Mobility of a 2.5 nm oxide channel on rough HfO₂: where does t⁶ come from?

QUESTION

I am modelling an InWO transistor channel on HfO₂, stacked above finished logic. The film is thin enough for its thickness to set the electron levels, and I want the mobility limit due to thickness fluctuations alone. My data are:

• mean thickness t = 2.5 nm, with a thinner version at 2.0 nm
• sheet density n = 10¹³ cm⁻², the same in both films
• temperature: the zero-temperature limit
• effective mass m = 0.3 mₑ (assumed)
• rms height of the HfO₂ interface Δ = 0.2 nm (assumed)
• correlation length of that interface Λ = 2 nm (assumed)

The top surface is taken as flat, so the interface height is also the thickness error.

(a) How far does the ground level move where the film is thicker by Δ?
(b) What is the mobility at 2.5 nm?
(c) What is it at 2.0 nm?
(d) How smooth must the interface be for the thinner film to keep the mobility of the thicker one?

ANSWER

The mobility follows from three steps: the level shift per unit thickness error, the scattering rate which that shift causes, and the conversion of the rate to a mobility. Since the mass and the roughness are assumed, the numbers belong to this model channel and are not measured properties of InWO.

Premises

The channel is a well with infinitely high walls. It has one parabolic, isotropic band with one valley and two spin states, and only the lowest subband is filled. The electron follows the local ground level. The thickness error d(r) has zero mean and is kept to first order. Scattering is treated in the Born approximation, without screening. The mass, Δ and Λ do not change with t.

For the autocorrelation I use the Gaussian convention

⟨d(r) d(r′)⟩ = Δ² exp(−|r − r′|²/Λ²).

Step 1: the level shift

The ground level of the well is

E₁ = π²ħ²/(2mt²).

Its derivative with respect to t gives the local potential energy

δE(r) = −F d(r), with F = π²ħ²/(mt³).

A thicker spot is therefore attractive, and a thinner one repulsive. The force-like constant F falls as 1/t³.

Step 2: the scattering rate

The Fourier transform of the autocorrelation is

S(q) = ∫ d²r Δ² exp(−r²/Λ²) exp(−iq·r) = πΔ²Λ² exp(−q²Λ²/4).

For plane waves normalised to an area A, the averaged squared matrix element is F²S(q)/A. Scattering conserves spin, so the final density of states per area is that of one spin, m/(2πħ²). Fermi's golden rule, weighted with the loss of forward momentum 1 − cos θ, gives

1/τ = (2π/ħ) · m/(2πħ²) · F² · (1/2π) ∫₀^2π S(q)(1 − cos θ) dθ.

Elastic scattering through θ on the Fermi circle has q = 2k_F sin(θ/2). With two spin states, n = k_F²/(2π), so k_F² = 2πn. Define

z = k_F²Λ²/2 = πnΛ².

The exponent in S(q) is then −2z sin²(θ/2) = −z + z cos θ, and the angular average becomes

G(z) = (1/2π) ∫₀^2π (1 − cos θ) exp(−z + z cos θ) dθ = e^(−z) [I₀(z) − I₁(z)],

where I₀ and I₁ are modified Bessel functions. Inserting F and S gives

1/τ = π⁵ħΔ²Λ²G(z)/(mt⁶).

Step 3: the mobility

With μ = eτ/m, where e is the positive elementary charge,

μ = (e/ħ) · t⁶/[π⁵Δ²Λ²G(πnΛ²)].

The mass cancels. At fixed n the argument of G is fixed too, so the whole thickness dependence is t⁶: the shift carries 1/t³, and the Born rate contains its square.

(a) Level shift

For d = +Δ,

δE = −π²ħ²Δ/(mt³) = −32.1 meV.

The full difference E₁(t + Δ) − E₁(t) is −28.6 meV. For a spot thinner by Δ it is 36.4 meV. The linear formula replaces these two unequal shifts by shifts of equal size and opposite sign.

(b) Mobility at 2.5 nm

First check the filling. The Fermi energy above the subband bottom is

E_F = πħ²n/m = 79.8 meV,

while the second subband lies 3E₁ = 602 meV above the first. The second subband is empty in the zero-temperature limit. Thinning the film widens the gap, so this also holds at 2.0 nm.

Now the roughness factor:

z = π × (0.100 nm⁻²) × (2 nm)² = 1.26
G(z) = 0.192

The pieces of the mobility are:

e/ħ = 1.52 × 10¹⁵ V⁻¹ s⁻¹
t⁶ = 244 nm⁶
π⁵Δ²Λ²G = 9.40 nm⁴

The quotient of the last two is 26.0 nm², or 2.60 × 10⁻¹³ cm². Multiplication by e/ħ gives

μ = 394 cm² V⁻¹ s⁻¹.

The corresponding relaxation time is τ = mμ/e = 67.3 fs.

(c) Mobility at 2.0 nm

Everything except t is unchanged, so

μ(2.0 nm) = μ(2.5 nm) × (2.0 nm/2.5 nm)⁶
= 394 cm² V⁻¹ s⁻¹ × 0.262
= 103 cm² V⁻¹ s⁻¹.

Thinning the film by 20 percent removes 73.8 percent of this mobility.

The plane-wave description can be checked with the mean free path ℓ = ħk_Fτ/m. It gives

k_Fℓ = 2πnħμ/e,

which is 16.3 for the thicker film and 4.28 for the thinner one. Both exceed 1, so the momentum spread 1/ℓ is smaller than k_F in each film.

(d) Smoothness needed

At fixed n and Λ, the mobility depends on thickness and roughness through t⁶/Δ². Keeping it constant requires Δ ∝ t³:

Δ_new = 0.2 nm × (2.0 nm/2.5 nm)³ = 0.102 nm.

The permitted rms height thus shrinks with the cube of the thickness, so even the relative roughness Δ/t must fall, as t².

The plot below shows the zero-temperature mobility against thickness for the original and the smoother interface, with n = 10¹³ cm⁻² and Λ = 2 nm held fixed. Along the curve for Δ = 0.2 nm, the mobility falls below the horizontal line as the film is thinned from 2.5 nm to 2.0 nm. The curve for Δ = 0.102 nm meets that line at 2.0 nm, so the smoother interface restores the mobility of the thicker film.

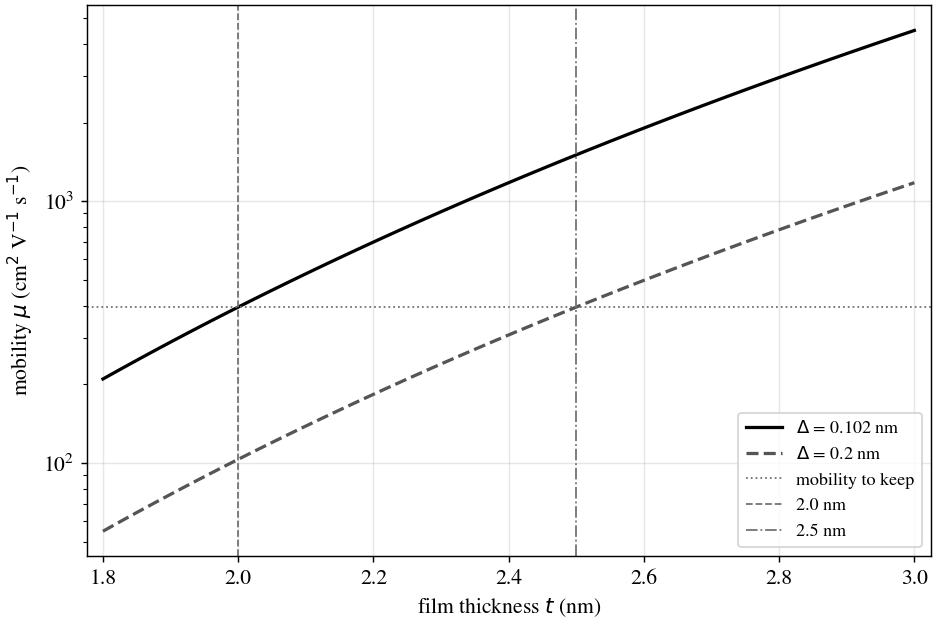

Does t⁶ survive at nonzero temperature?

Yes, if the upper subbands remain empty and the other premises hold. Measure the energy E from the subband bottom. For elastic scattering, the relaxation-time solution of the Boltzmann equation gives

μ = (e/m) ∫₀^∞ E τ(E)(−∂f/∂E) dE / ∫₀^∞ f(E) dE.

Fixed n and temperature fix the Fermi function f(E), whatever the thickness. At each energy τ(E) is proportional to t⁶, because k takes the place of k_F in Step 2. The factor t⁶ therefore comes out of the integral. The numerical prefactor changes with temperature, but the exponent does not.

Result for the model channel: μ = 394 cm² V⁻¹ s⁻¹ at 2.5 nm and 103 cm² V⁻¹ s⁻¹ at 2.0 nm, both in the zero-temperature limit with thickness fluctuations as the sole scattering mechanism.